## Bulge of a sealed pellicle after a pressure change

A pellicle film closes the top of a frame mounted on a photomask. When the ambient pressure falls, the trapped gas pushes the film outwards. The film's displacement enlarges the gas volume, which lowers the inner pressure and so reduces the push. The bulge follows from two relations solved together: the displacement of a tensioned square film under a uniform load, and the gas law for the enclosed volume.

### Premises and conventions

1. The free film is a square of side $a$, held at zero displacement along all four edges. The frame has height $h$ and encloses the same square area, so the volume under the flat film is $V_0=a^2h$. The mask and frame are rigid.
2. The film has no bending stiffness and no weight. It carries a uniform isotropic tension $N$ (force per length), which is treated as constant during the deflection.
3. The displacement $w$ is positive outwards, away from the mask. Its slopes are small, so their first order suffices in the force balance.
4. The enclosure is gas-tight, and the gas in it is ideal and stays at constant temperature.
5. Initially the pressure is $P_0$ on both sides and the film is flat. The ambient pressure then falls by $P$ to $P_0-P$, with $0<P\ll P_0$.

The final pressure difference, inside minus outside, is called $p$. It is unknown at first, and it differs from $P$ because the inner pressure changes too.

### Force balance of the film

Consider a film element with projected area $dx\,dy$. The pressure difference gives it an outward force $p\,dx\,dy$.

On the edge at $x+dx$, of length $dy$, the tension has the outward component $N\,dy\,\partial_xw(x+dx)$ to first order in the slope. On the opposite edge the component is $-N\,dy\,\partial_xw(x)$. Their sum is $N\,\partial_x^2w\,dx\,dy$. The other two edges contribute $N\,\partial_y^2w\,dx\,dy$ in the same way. Equilibrium therefore requires

$$
N\left(\frac{\partial^2w}{\partial x^2}+\frac{\partial^2w}{\partial y^2}\right)=-p,
\qquad w=0\ \text{on the frame}.
$$

Introduce scaled coordinates and a scaled displacement:

$$
x=a\xi,\quad y=a\eta,\quad w=\frac{pa^2}{N}\,u(\xi,\eta),
\qquad 0\le\xi\le1,\quad -\tfrac12\le\eta\le\tfrac12 .
$$

Each second derivative brings a factor $1/a^2$, so the problem becomes

$$
\frac{\partial^2u}{\partial\xi^2}+\frac{\partial^2u}{\partial\eta^2}=-1,
\qquad u=0\ \text{on the boundary}.
$$

This problem contains no material or geometrical parameter. Its solution is unique: the difference $d$ of two solutions is harmonic and vanishes on the boundary, so integration by parts gives $\int|\nabla d|^2\,d\xi\,d\eta=0$. Hence $d$ is constant, and its boundary value makes it zero.

### Solution for the square

The function $\xi(1-\xi)/2$ has the second derivative $-1$ and vanishes at $\xi=0$ and $\xi=1$. It does not vanish at $\eta=\pm\tfrac12$. A harmonic function must therefore be subtracted that vanishes on the first two edges and equals $\xi(1-\xi)/2$ on the other two.

The sine coefficients of the boundary function are

$$
b_n=2\int_0^1\frac{\xi(1-\xi)}2\sin(n\pi\xi)\,d\xi .
$$

Integrating by parts twice, with vanishing boundary terms, gives

$$
b_n=\frac{2}{n^2\pi^2}\int_0^1\sin(n\pi\xi)\,d\xi
=\frac{2[1-(-1)^n]}{n^3\pi^3}.
$$

Thus $b_n=4/(n^3\pi^3)$ for odd $n$, and $b_n=0$ for even $n$.

For each $n$ the product $\sin(n\pi\xi)\cosh(n\pi\eta)$ is harmonic, because its two second derivatives are $-n^2\pi^2$ and $+n^2\pi^2$ times the product. Dividing by $\cosh(n\pi/2)$ gives it the amplitude 1 on the edges $\eta=\pm\tfrac12$. The solution is

$$
u(\xi,\eta)=\frac{\xi(1-\xi)}2-
\sum_{n=1,3,5,\ldots}\frac{4}{n^3\pi^3}\,
\sin(n\pi\xi)\,\frac{\cosh(n\pi\eta)}{\cosh(n\pi/2)} .
$$

Two points justify the use of the infinite sum. First, the ratio of hyperbolic cosines is at most 1 in the square, and $\sum n^{-3}$ converges. The series therefore converges uniformly, is continuous up to the boundary and has the required edge values. Secondly, inside the square

$$
\frac{\cosh(n\pi\eta)}{\cosh(n\pi/2)}
\le2\exp\!\left[-n\pi\left(\tfrac12-|\eta|\right)\right].
$$

The exponential factor outweighs the powers of $n$ produced by differentiation, so the series can be differentiated term by term at every interior point.

### Centre displacement and displaced volume

Two numbers are needed from $u$. The first is its value at the centre, $C_0=u(\tfrac12,0)$. Since $\sin(n\pi/2)=(-1)^{(n-1)/2}$ for odd $n$,

$$
C_0=\frac18-\frac4{\pi^3}
\sum_{n=1,3,5,\ldots}\frac{(-1)^{(n-1)/2}}{n^3\cosh(n\pi/2)} .
$$

The second is the average of $u$ over the unit square, called $C_V$. The polynomial contributes $\int_0^1\xi(1-\xi)/2\,d\xi=1/12$. For the odd terms of the series,

$$
\int_0^1\sin(n\pi\xi)\,d\xi=\frac2{n\pi},
\qquad
\int_{-1/2}^{1/2}\frac{\cosh(n\pi\eta)}{\cosh(n\pi/2)}\,d\eta
=\frac2{n\pi}\tanh\frac{n\pi}{2}.
$$

Multiplication by $4/(n^3\pi^3)$ and summation give

$$
C_V=\frac1{12}-\frac{16}{\pi^5}
\sum_{n=1,3,5,\ldots}\frac{\tanh(n\pi/2)}{n^5}.
$$

If the last sum stops at an odd $n=M$, the omitted part can be bounded. The function $n^{-5}$ decreases and successive odd numbers differ by 2, so

$$
\sum_{n=M+2,M+4,\ldots}\frac1{n^5}
<\frac12\int_M^\infty\frac{dn}{n^5}=\frac1{8M^4}.
$$

Because the hyperbolic tangent is below 1, the error in $C_V$ is below $2/(\pi^5M^4)$. For $M=9$ this bound is 1.0 × 10⁻⁶. Summing both series through $n=9$ gives

- $C_0=$ 0.0737
- $C_V=$ 0.0351

In physical units the centre displacement $w_0$, the mean displacement $\bar w$ and the added volume $\Delta V$ are

$$
w_0=C_0\frac{pa^2}{N},\qquad
\bar w=C_V\frac{pa^2}{N},\qquad
\Delta V=a^2\bar w=C_V\frac{pa^4}{N}.
$$

The ratio $w_0/\bar w=C_0/C_V$ equals 2.10. It depends on neither the load nor the tension.

### Gas law and feedback

The amount and temperature of the trapped gas are fixed. Its final pressure $p_{\rm in}$ therefore satisfies

$$
p_{\rm in}(V_0+\Delta V)=P_0V_0 .
$$

Subtracting the ambient pressure $P_0-P$ gives

$$
p=\frac{P_0}{1+\Delta V/V_0}-P_0+P
=P-P_0\frac{\Delta V/V_0}{1+\Delta V/V_0}.
$$

The relative volume change follows from the film solution:

$$
\frac{\Delta V}{V_0}=C_V\frac{pa^2}{Nh}
=\kappa\frac p{P_0},\qquad
\kappa=\frac{C_VP_0a^2}{Nh}.
$$

The dimensionless number $\kappa$ compares two compliances. The film yields the volume $C_Va^4/N$ per unit pressure difference. The gas, to first order, expands by $V_0/P_0$ per unit pressure reduction. The first divided by the second is $\kappa$.

To first order in the pressure drop, the denominator $1+\Delta V/V_0$ is replaced by 1. Then

$$
p=P-\kappa p,
$$

and solving for $p$ gives

$$
p=\frac{P}{1+\kappa}
=\frac{P}{1+C_VP_0a^2/(Nh)} .
$$

The centre rises by

$$
w_0=\frac{C_0a^2}{N}\,
\frac{P}{1+C_VP_0a^2/(Nh)} .
$$

This is the required result. Replacing $a^2/N$ by $\kappa h/(C_VP_0)$ puts it into a second form:

$$
w_0=\frac{C_0}{C_V}\,h\,\frac P{P_0}\,\frac{\kappa}{1+\kappa}.
$$

### Stiff and slack limits

For $\kappa\ll1$, the film displaces too little volume to change the inner pressure at leading order. Then $p\to P$ and $w_0\to C_0a^2P/N$.

For $\kappa\gg1$, the last factor in the second form tends to 1, and

$$
w_0\to\frac{C_0}{C_V}\,h\,\frac P{P_0}.
$$

The coefficient is 2.10. In this limit the gas expands until its pressure has fallen by nearly the ambient drop $P$. The relative volume change is then $P/P_0$, so the mean displacement is $hP/P_0$. The shape of the film turns this mean into the centre value. Neither $a$ nor $N$ remains in the result.

The centre displacement rises in proportion to $\kappa$ for a stiff film and levels off for a slack one; the two limiting lines cross at $\kappa=1$, where the first-order result is half of either limit. The plot shows $w_0$ in units of $hP/P_0$ against $\kappa$, with $h$, $P$ and $P_0$ held fixed.

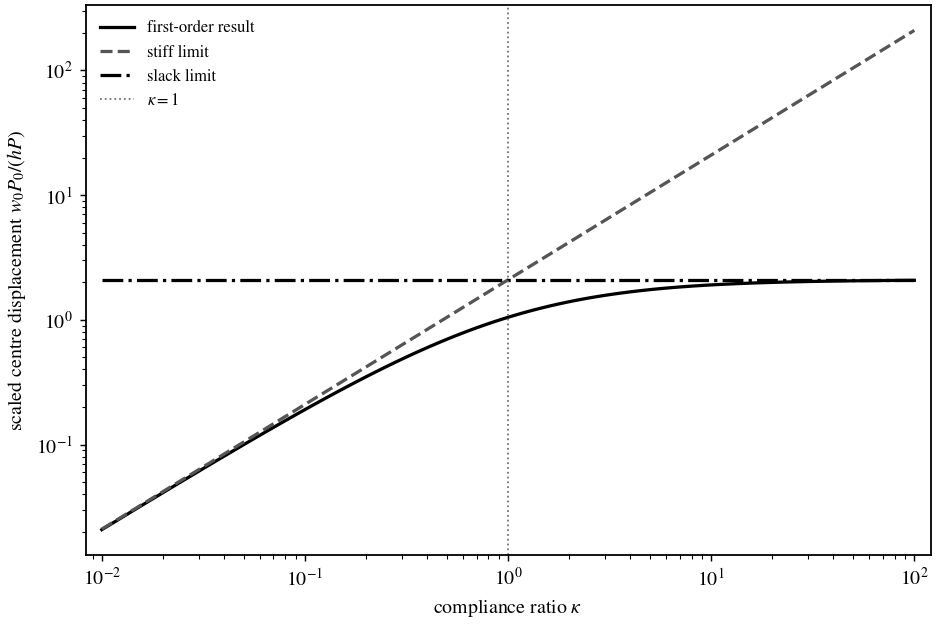

The word "slack" here means a tension far below

$$
N_*=\frac{C_VP_0a^2}{h},\qquad \kappa=\frac{N_*}{N}.
$$

It does not mean zero tension at a fixed pressure drop. The constant-tension premise sets a lower bound, derived below.

### Second-order effect of the gas law

The gas relation can be solved without replacing its denominator. With $q=p/P_0$ and $\varepsilon=P/P_0$ it reads

$$
q=\varepsilon-\frac{\kappa q}{1+\kappa q}.
$$

Multiplying by $1+\kappa q$ and collecting terms gives

$$
\kappa q^2+bq-\varepsilon=0,\qquad b=1+\kappa(1-\varepsilon).
$$

The product of the roots is $-\varepsilon/\kappa$, so one is positive and one negative. At $q=-1/\kappa$ the left side equals $-1$, which places this point between the roots. The negative root thus has $1+\kappa q<0$, a negative gas volume. The physical root is the positive one,

$$
q=\frac{2\varepsilon}{b+\sqrt{b^2+4\kappa\varepsilon}} .
$$

For its expansion, insert $q=q_1\varepsilon+q_2\varepsilon^2+\ldots$ into the quadratic. The first order gives $q_1=1/(1+\kappa)$, in agreement with the linear result. The second order gives

$$
\kappa q_1^2+(1+\kappa)q_2-\kappa q_1=0,
\qquad\text{hence}\qquad
q_2=\frac{\kappa^2}{(1+\kappa)^3}.
$$

Consequently,

$$
p=\frac{P}{1+\kappa}
\left[1+\frac{P}{P_0}\left(\frac{\kappa}{1+\kappa}\right)^2
+O\!\left(\frac{P^2}{P_0^2}\right)\right].
$$

The leading relative correction is smaller than $P/P_0$ for every positive $\kappa$. Since $w_0$ is proportional to $p$, the same correction applies to the centre displacement.

### Stretching and the constant-tension premise

A bulged film is longer than a flat one, and this raises its tension. The mean rise can be calculated to leading order from the displacement already found. Let the film be isotropic and linearly elastic, with Young modulus $E$, thickness $t$ and Poisson ratio $\nu$. Its in-plane displacements $u_x$ and $u_y$ are zero at the frame. The added in-plane strains are

$$
e_{xx}=\partial_xu_x+\tfrac12(\partial_xw)^2,\qquad
e_{yy}=\partial_yu_y+\tfrac12(\partial_yw)^2 .
$$

On averaging their sum over the square, the derivatives of $u_x$ and $u_y$ integrate to edge values, which vanish. This leaves

$$
\overline{e_{xx}+e_{yy}}=\tfrac12\,\overline{|\nabla w|^2}.
$$

Integration by parts and the film equation determine the mean square slope:

$$
\overline{|\nabla w|^2}
=-\overline{w\nabla^2w}
=\frac pN\,\bar w
=C_V\left(\frac{pa}{N}\right)^2 .
$$

In plane stress, the sum of the two added normal tensions is $B(e_{xx}+e_{yy})$, with $B=Et/(1-\nu)$. The average of the two tensions is half this sum, so its mean over the film rises by

$$
\overline{\delta N}=\frac B4\,C_V\left(\frac{pa}{N}\right)^2 .
$$

This rise is quadratic in $p$. At fixed $N$ it therefore disappears from the first-order response to $P$.

For $\kappa\gg1$, inserting $p\approx P/\kappa=PNh/(C_VP_0a^2)$ gives

$$
\overline{\delta N}\to
\frac{B}{4C_V}\left(\frac{hP}{P_0a}\right)^2 .
$$

This value no longer falls when $N$ is reduced. The slack limit with a small mean tension change therefore requires

$$
\frac{B}{4C_V}\left(\frac{hP}{P_0a}\right)^2\ll N\ll
\frac{C_VP_0a^2}{h}.
$$

The two inequalities can be met together when the pressure drop is small enough. This fixes the order of the limits: first a small pressure drop at given tension, then a large $\kappa$.

### Numerical illustration

A model polymer pellicle has a free width of 120 mm, a frame height of 5 mm and a tension of 10 N/m. The weather change lowers the ambient pressure by 1000 Pa. The initial pressure is assumed to be 100000 Pa, and the film's biaxial stiffness $B$ is assumed to be 4000 N/m.

The compliance ratio is

$$
\kappa=\frac{C_VP_0a^2}{Nh},
$$

with the value 1010. The first-order results are:

| Quantity | Value |
|---|---:|
| Pressure difference $p$ | 0.987 Pa |
| Mean displacement $\bar w$ | 0.04995 mm |
| Centre displacement $w_0$ | 0.1047 mm |
| Slack-limit centre displacement | 0.1048 mm |

The centre displacement is the fraction $\kappa/(1+\kappa)=$ 0.9990 of its slack limit. The model film thus lies in the slack regime, although it is under tension: $N_*$ is 1.01 × 10⁴ N/m, far above $N$.

The positive root of the full gas relation gives a centre displacement of 0.1058 mm. This exceeds the first-order value by 1.01 percent.

The root-mean-square slope is 0.00222. The mean tension rise is 0.00493 N/m, less than a thousandth of the initial tension. For this model, the pressure drop of 1000 Pa therefore leaves a pressure difference of 0.987 Pa across the film and raises its centre by 0.105 mm to first order.